Weyl parity and axion angle from inversion eigenvalues

THE RULE

Take a crystal with inversion symmetry and count the N lowest states at each k as occupied. A TRIM is one of the eight momenta K equivalent to −K. Let n(K) be the number of occupied odd-parity states there, and μ = Σ n(K) mod 4.

Weyl parity. Let the planes kz = 0 and kz = π be gapped. By the parity theorem for Chern numbers, (−1)^C of such a plane is the product of the occupied parities at its four TRIM, so C ≡ Σ n(K) mod 2 in the plane. The difference C(π) − C(0) is, up to sign, the net chirality in 0 < kz < π. It is odd when μ is odd. That half then holds an odd number of Weyl points of chirality ±1. Inversion copies them into the other half with opposite chirality, so the total is 2 mod 4.

Axion angle. If the whole zone is gapped, C(π) = C(0) and μ is even; the plane products give the Chern vector mod 2. If the Chern vector itself is zero, the theorem for inversion-symmetric insulators gives θ = πμ/2 mod 2π. Hence μ = 2 means θ = π.

THE PROBLEM

We use a simple layered model for antiferromagnetic MnBi₂Te₄; the results are the model's. With all moments parallel (saturated state), in lattice units,

H = [m(k) − t cos kz] τz + A(sin kx σx + sin ky σy) τx + Az sin kz τy + J σz
m(k) = m + b(2 − cos kx − cos ky)

Inversion about a layer is τz, with +1 called even. In the antiferromagnet J alternates in sign from layer to layer, which doubles the cell. A and Az are nonzero; t and J are taken positive.

These level differences were made up for this exercise and rounded like computed data. Each has an independent standard uncertainty u = 2 meV.

Antiferromagnet, kz = 0:
Δ₁ = 134 meV: spacing of the two even levels at Γ
Δ₂ = 98 meV: centre of the even levels minus centre of the odd levels at Γ
Δ₃ = 510 meV: the same difference at X = (π, 0)

Saturated state, k = 0:
Δ₄ = 62 meV: spacing of the two even levels

Find m, b, t, J and the topology of both states.

INVERSION OF THE DATA

Alternating exchange couples kz to kz + π. At kz = 0 and an in-plane TRIM, where m(k) = m_K, the levels of parity p = ±1 are p m_K ± R, each twofold, with R = √(t² + J²). The saturated levels at k = 0 are p(m − t) ± J. Therefore

R = Δ₁/2 = 67.0 meV
m = Δ₂/2 = 49.0 meV
b = (Δ₃ − Δ₂)/4 = 103 meV
J = Δ₄/2 = 31.0 meV
t = √(R² − J²) = 59.4 meV

To first order, m and J carry u/2 = 1.0 meV and b carries u/(2√2) = 0.71 meV. From t dt = R dR − J dJ, u(t) = (u/2)√(R² + J²)/t = 1.2 meV.

ANTIFERROMAGNET

The anticommuting terms of H give

E² = A²(sin² kx + sin² ky) + Az² sin² kz + [|m(k)| ± √(t² cos² kz + J²)]²

A zero needs all three sines to vanish and |m_K| = R. The data give m < R at Γ and m_K > R at the other three in-plane TRIM, so the zone is gapped.

Time reversal combined with a one-layer shift reverses C and sends each plane to its negative. Since C is constant across a gapped zone, the Chern vector is zero.

At kz = 0, Γ has 2 occupied odd states and the other three TRIM have 4 each. On the boundary of the folded zone the same symmetry exchanges parities, leaving 2 at each of four TRIM. The sum is 22, so μ = 2 and θ = π.

The margin is R − m = (Δ₁ − Δ₂)/2 = 18.0 meV, with uncertainty u/√2 = 1.4 meV.

SATURATED STATE

With M_K = m_K ∓ t at kz = 0 and π, a TRIM has one occupied odd state if |M_K| < J, and two if M_K > J. The data put k = 0 alone in the first class. The sum is 15, so μ = 3: the Weyl points number 2 mod 4.

To locate them, note that a node needs sin kx = sin ky = 0 and

(m_K − t cos kz)² + Az² sin² kz = J²

On the line through Γ, left minus right is at most quadratic in cos kz and changes sign between kz = 0 and π, so it has one root there. The other lines have none, because m_K − t > J. There are two Weyl points; for an assumed Az = 50 meV they lie at kz = ±0.667. With an assumed A = b, integrating the Berry curvature over kz = 0 gives |C| = 1, odd as required.

The plot below shows the four levels of the saturated state along kz at kx = ky = 0, for m = 49.0 meV, t = 59.4 meV, J = 31.0 meV and the assumed Az = 50 meV. The two middle levels, which have opposite σz, cross at zero energy at kz = ±0.667 and nowhere else on this line.

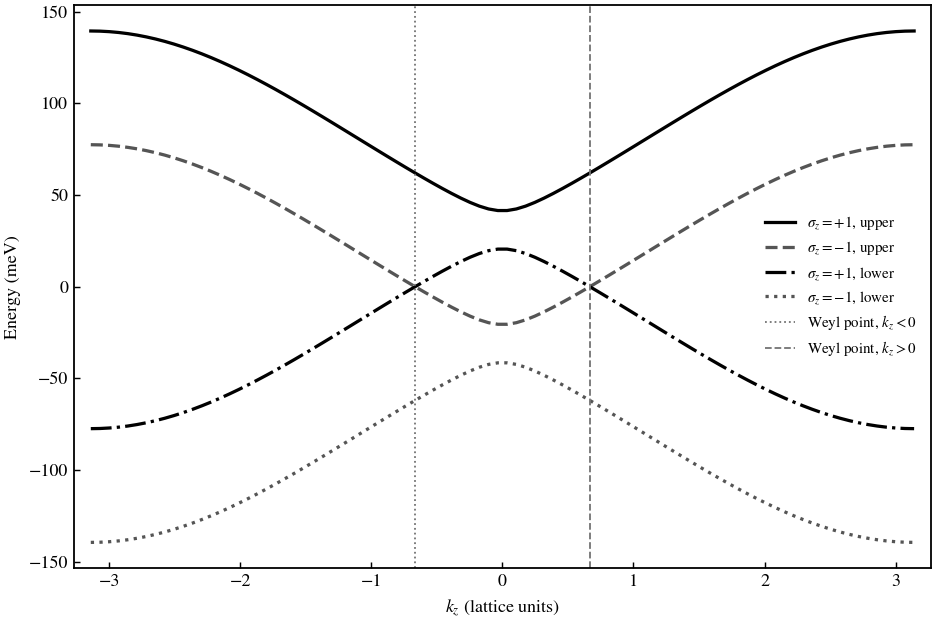

Since t > m, the margin is

D = J − |m − t| = (Δ₄ + Δ₂ − √(Δ₁² − Δ₄²))/2 = 20.6 meV

Δ₄ enters twice, through J and through t, so their errors are correlated. Differentiating with respect to the readings gives

u(D) = (u/2)√[(1 + J/t)² + 1 + (R/t)²] = 2.1 meV

Both margins exceed five standard uncertainties. The readings therefore assign θ = π to the antiferromagnet and two Weyl points to the saturated state.